# Convective enhancement of transport in a shallow horizontal ampoule

A closed ampoule lies flat, with its source at the hot end and its deposit at the cold end. The axial temperature gradient drives a slow circulation: gas flows toward the cold end along the top and returns along the bottom. The circulation carries no net gas, yet it raises the flux of the transported species. With the height $H$, the axial temperature gradient $G$, the thermal expansivity $\beta$, the kinematic viscosity $\nu$, the diffusivity $D$ of the carrier species and the gravitational acceleration $g$, the effective diffusivity is

$$
D_{\text{eff}} = D\left(1+\frac{R^2}{9!}\right),\qquad R=\frac{g\beta G H^4}{\nu D},
$$

where 9! = 362880. The derivation has three steps: the flow, the concentration that it distorts, and the flux that results.

## Premises and conventions

The axis $x$ runs along the ampoule toward the hot end, so $G>0$. The axis $z$ points upward, and the rigid walls lie at $z=\pm H/2$. Primes denote derivatives with respect to $z$. Angle brackets denote the average over the height,

$$
\langle f\rangle=\frac1H\int_{-H/2}^{H/2} f\,dz .
$$

1. **Geometry.** The cavity is wide and long compared with $H$. The fields do not depend on the horizontal coordinate across the ampoule, and the end regions where the gas turns round are left out.
2. **Gas.** The Boussinesq approximation is used: $\nu$, $D$ and $\beta$ are constants, and the density equals $\rho_0$ except in the weight of the gas, where $\rho=\rho_0[1-\beta(T-T_0)]$.
3. **Flow.** The flow is steady and parallel to $x$, with velocity $u(z)$. It vanishes at both walls, and the net flow through a cross-section is zero, $\langle u\rangle=0$.
4. **Temperature.** The axial gradient is uniform: $T=T_0+Gx+\theta(z)$.
5. **Carrier species.** It is dilute and obeys Fick's law, without thermal diffusion. It does not react in the gas or on the upper and lower walls. Solid is taken up and deposited at the two ends.

## Step 1: the circulation

For a steady parallel flow the inertial term $(\mathbf u\cdot\nabla)\mathbf u=u\,\partial_x u\,\hat{\mathbf x}$ is zero, because $u$ depends on $z$ alone. The two components of the momentum equation are then

$$
0=-\frac{\partial p}{\partial x}+\rho_0\nu u'',\qquad
0=-\frac{\partial p}{\partial z}-\rho_0 g\left[1-\beta(Gx+\theta)\right].
$$

Differentiate the first with respect to $z$ and the second with respect to $x$. The mixed derivatives of the pressure are equal, so

$$
\rho_0\nu u'''=\frac{\partial^2p}{\partial x\,\partial z}=\rho_0 g\beta G
\quad\Longrightarrow\quad
u'''=\frac{g\beta G}{\nu}.
$$

The vertical temperature profile $\theta(z)$ has dropped out. Its weight is balanced by a pressure that depends on $z$ alone, and such a pressure pushes nothing along $x$. The circulation is therefore set by the axial gradient.

The assumed temperature field is also consistent with the heat equation. With the thermal diffusivity $\kappa$, that equation reads $uG=\kappa\theta''$, which contains no $x$. It has a solution for walls held at the linear temperature $T_0+Gx$, where $\theta=0$ at both walls. It also has one for insulating walls, where $\theta'=0$ at both, because $\langle u\rangle=0$.

Integrating $u'''$ three times gives

$$
u=\frac{g\beta G}{\nu}\left(\frac{z^3}{6}+a z^2+bz+d\right).
$$

The conditions at the walls separate into an even and an odd part:

- The even part $az^2+d$ must vanish at $z=H/2$, so $d=-aH^2/4$. Its average is then $aH^2/12-aH^2/4=-aH^2/6$. The odd part has zero average, so $\langle u\rangle=0$ requires $a=0$ and hence $d=0$.
- The odd part must vanish at $z=H/2$, so $H^3/48+bH/2=0$, or $b=-H^2/24$.

The velocity is

$$
u(z)=\frac{g\beta G}{6\nu}\,z\left(z^2-\frac{H^2}{4}\right).
$$

In the upper half $z>0$ and the bracket is negative, so $u<0$: the gas there moves toward the cold end. The lower half carries the return flow. Setting $u'=0$ gives $z^2=H^2/12$, and the largest speed is

$$
u_{\max}=\frac{g\beta G H^3}{72\sqrt3\,\nu}.
$$

## Step 2: the distorted concentration

Let $c$ be the number of carrier molecules per volume. In steady state, advection and diffusion balance:

$$
u\frac{\partial c}{\partial x}=D\left(\frac{\partial^2c}{\partial x^2}+\frac{\partial^2c}{\partial z^2}\right).
$$

Take a uniform axial gradient $K$ and a profile across the height,

$$
c=c_0+Kx+Q(z),\qquad \langle Q\rangle=0 .
$$

The condition on $\langle Q\rangle$ fixes the constant $c_0$. The height average of $c$ is then $c_0+Kx$, so $K$ is the gradient of the average concentration. Inserting the profile gives

$$
DQ''=Ku,\qquad Q'(\pm H/2)=0 .
$$

The boundary conditions state that nothing passes through the upper and lower walls. Both can be met: the integral of $Q''$ over the height is proportional to $\langle u\rangle$, which is zero.

Integrate once from the lower wall. Since

$$
\frac{d}{dz}\left(\frac{H^2}{4}-z^2\right)^2=4z\left(z^2-\frac{H^2}{4}\right),
$$

the integral of the velocity is a perfect square, and

$$
\frac{Q'}{K}=\frac{1}{D}\int_{-H/2}^{z}u\,dz_1
=\frac{g\beta G}{24\,\nu D}\left(\frac{H^2}{4}-z^2\right)^2 .
$$

With $\eta=z/H$ this becomes

$$
\frac{Q'}{K}=\frac{R}{24}\left(\frac14-\eta^2\right)^2 .
$$

The number $R$ enters here. A second integration, with the odd solution chosen so that $\langle Q\rangle=0$, gives

$$
Q=\frac{KHR}{24}\left(\frac{\eta}{16}-\frac{\eta^3}{6}+\frac{\eta^5}{5}\right).
$$

For a species that is more concentrated at the hot end, $K>0$ and $Q$ rises from bottom to top. The upper stream comes from the rich end and the lower stream from the poor end. The difference between top and bottom is

$$
Q(H/2)-Q(-H/2)=\frac{KHR}{24}\int_{-1/2}^{1/2}\left(\frac14-\eta^2\right)^2d\eta
=\frac{KHR}{24}\cdot\frac1{30}=\frac{KHR}{6!}.
$$

## Step 3: the flux and the effective diffusivity

The axial flux per area, averaged over the height, is

$$
J=\left\langle uc-D\frac{\partial c}{\partial x}\right\rangle
=(c_0+Kx)\langle u\rangle+\langle uQ\rangle-DK
=\langle uQ\rangle-DK .
$$

The first term vanishes because there is no net flow. What remains is independent of $x$, as a steady state without sources in the gas requires.

To find the sign of $\langle uQ\rangle$, replace $u$ by $DQ''/K$ and integrate by parts:

$$
\langle uQ\rangle=\frac{D}{K}\langle QQ''\rangle
=\frac{D}{KH}\Big[QQ'\Big]_{-H/2}^{H/2}-\frac{D}{K}\langle Q'^2\rangle
=-\frac{D}{K}\langle Q'^2\rangle .
$$

The boundary term is zero because $Q'$ vanishes at both walls. Define the effective diffusivity by $J=-D_{\text{eff}}K$. Then

$$
D_{\text{eff}}=D\left(1+\frac{\langle Q'^2\rangle}{K^2}\right).
$$

The added term is the average of a square. The circulation therefore raises the flux for either sign of $K$, and equally for either sign of $G$.

Insert $Q'$ from Step 2:

$$
\frac{\langle Q'^2\rangle}{K^2}
=\frac{R^2}{(4!)^2}\int_{-1/2}^{1/2}\left(\frac14-\eta^2\right)^4d\eta .
$$

With $s=\eta+\tfrac12$ the bracket factorises, $\tfrac14-\eta^2=s(1-s)$, and the integral is a beta function:

$$
\int_0^1 s^4(1-s)^4\,ds=\frac{4!\,4!}{9!}.
$$

The factors $(4!)^2$ cancel, which leaves

$$
\boxed{\,D_{\text{eff}}=D\left(1+\frac{R^2}{9!}\right),\qquad R=\frac{g\beta GH^4}{\nu D}\,}
$$

No expansion in small $R$ was made. Within the premises, the formula holds for every $R$ for which the flow remains steady and parallel.

## How the enhancement scales

**Height.** The convective part equals the diffusive part when $R=\sqrt{9!}$, that is, at $R$ = 602. The height at which this happens is

$$
H_*=\left(\frac{\sqrt{9!}\;\nu D}{g\beta G}\right)^{1/4},
\qquad
\frac{D_{\text{eff}}}{D}=1+\left(\frac{H}{H_*}\right)^8 .
$$

Halving the height divides the convective part of $D_{\text{eff}}$ by $2^8$.

**Pressure.** Consider an ideal gas at fixed temperature, with a viscosity $\mu$ independent of the pressure $P$ and with $D\propto1/P$. Its density is proportional to $P$, so $\nu=\mu/\rho_0\propto1/P$. Hence $R\propto P^2$, and the convective part of $D_{\text{eff}}/D$ grows as $P^4$. The flux contains one more dependence on pressure. At a fixed difference in mole fraction, $K\propto P$, so the product $DK$ is independent of $P$, and the flux depends on pressure through the bracket $1+R^2/9!$ alone.

## Illustration: zinc sulfide with iodine in a flat ampoule

The model uses the transport reaction

$$
\mathrm{ZnS(s)+I_2(g)\rightleftharpoons ZnI_2(g)+\tfrac12S_2(g)} .
$$

The carrier species is $\mathrm{ZnI_2}$, dilute in a gas taken as undissociated $\mathrm{I_2}$. Each $\mathrm{ZnI_2}$ molecule that reacts at the cold end deposits one formula unit of ZnS. The core solution is applied to the whole length $L$.

| Quantity | Value | Status |
|---|---|---|
| Pressure $P$ | 2 bar | given |
| Hot end, cold end | 1150 K, 1050 K | given |
| Length $L$, width $W$, height $H$ | 200 mm, 60 mm, 10 mm | given |
| Gravitational acceleration $g$ | 9.81 m/s² | given |
| Atomic masses of I, Zn, S | 126.90, 65.38, 32.06 amu | given |
| Viscosity $\mu$ of the gas | 5 × 10⁻⁵ Pa s | assumed |
| Diffusivity $D$ at the stated pressure | 0.1 cm²/s | assumed |
| Excess $\Delta y$ of the $\mathrm{ZnI_2}$ mole fraction at the hot end | 0.02 | assumed |

**Gas properties.** All are evaluated at the mean temperature $T_m$ = 1100 K. The ideal gas law gives the number density $n=P/(k_BT_m)$ and the density $\rho_0=n\,m_{\mathrm{I_2}}$ = 5.55 kg/m³. The kinematic viscosity is $\nu=\mu/\rho_0$ = 0.0901 cm²/s. For an ideal gas at constant pressure, $\rho\propto1/T$, so $\beta=1/T_m$. The axial gradient is $G$ = 500 K/m.

**Circulation.** These values give $R$ = 495 and a largest gas speed of 3.97 mm/s. The concentration difference between top and bottom is $RH/(6!\,L)$ = 0.034 of the difference between the two ends.

**Enhancement.** The convective part is $R^2/9!$ = 0.675, so

$D_{\text{eff}}/D$ = 1.68 and $D_{\text{eff}}$ = 0.168 cm²/s.

Diffusion still carries the larger share. The two shares would be equal at the height $H_*$ = 10.5 mm.

The convective part is barely visible in the shallowest ampoules, then climbs steeply and overtakes the diffusive part at $H_*$. Both parts of $D_{\text{eff}}/D$ and their sum are plotted against the height $H$, at a fixed pressure of 2 bar, an axial gradient of 500 K/m and the other values of the table.

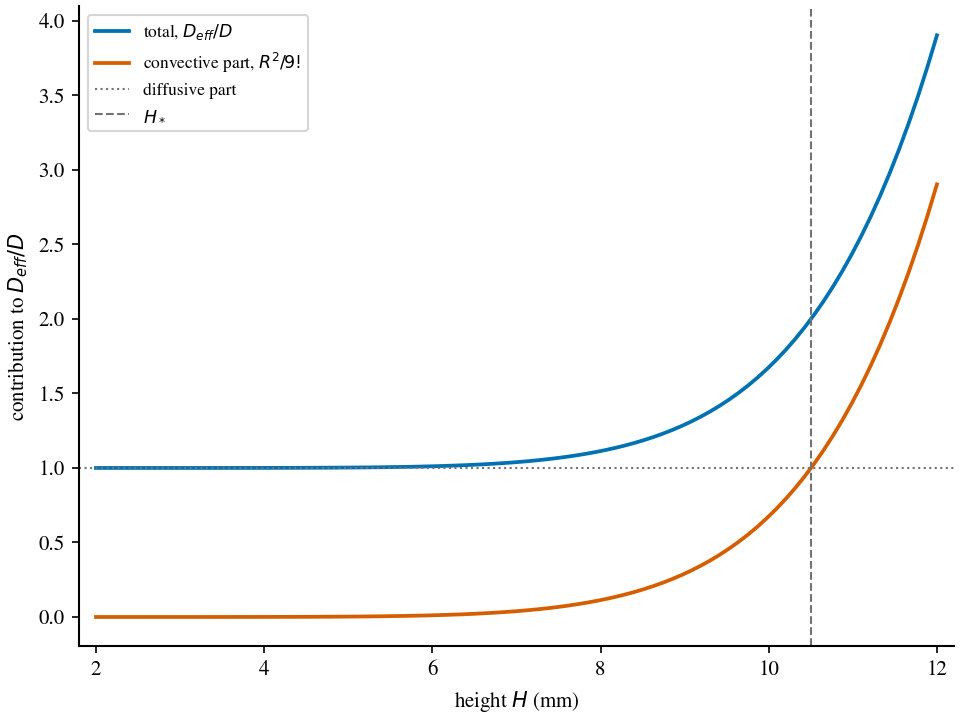

**Deposit.** The concentration gradient is $K=n\,\Delta y/L$, and the mass deposited in a time $t$ is

$$
m=D_{\text{eff}}\,\frac{n\,\Delta y}{L}\,WH\,(m_{\mathrm{Zn}}+m_{\mathrm S})\,t .
$$

For $t$ = 86400 s this is 185 mg, against 110 mg by diffusion alone.

**Check on the density premise.** Composition also changes the density. Let the mole fractions be $y$ for $\mathrm{ZnI_2}$, $y/2$ for $\mathrm{S_2}$ and $1-3y/2$ for $\mathrm{I_2}$. The mean molecular mass is then

$$
\bar m=2m_{\mathrm I}-y\,(m_{\mathrm I}-m_{\mathrm{Zn}}-m_{\mathrm S}).
$$

The bracket is positive, so the gas at the hot end is lighter for this reason too. Relative to the thermal density difference $(T_{\text{hot}}-T_{\text{cold}})/T_m$, the contribution of composition is

$$
\epsilon=\frac{\Delta y\,(m_{\mathrm I}-m_{\mathrm{Zn}}-m_{\mathrm S})}{2m_{\mathrm I}}\cdot\frac{T_m}{T_{\text{hot}}-T_{\text{cold}}},
$$

which is 2.6 %. A uniform composition gradient adds to $\beta G$ in Step 1 and multiplies $R$ by $1+\epsilon$. That would change $D_{\text{eff}}/D$ from 1.68 to 1.71. These results belong to the model with its assumed viscosity, diffusivity and mole fraction difference.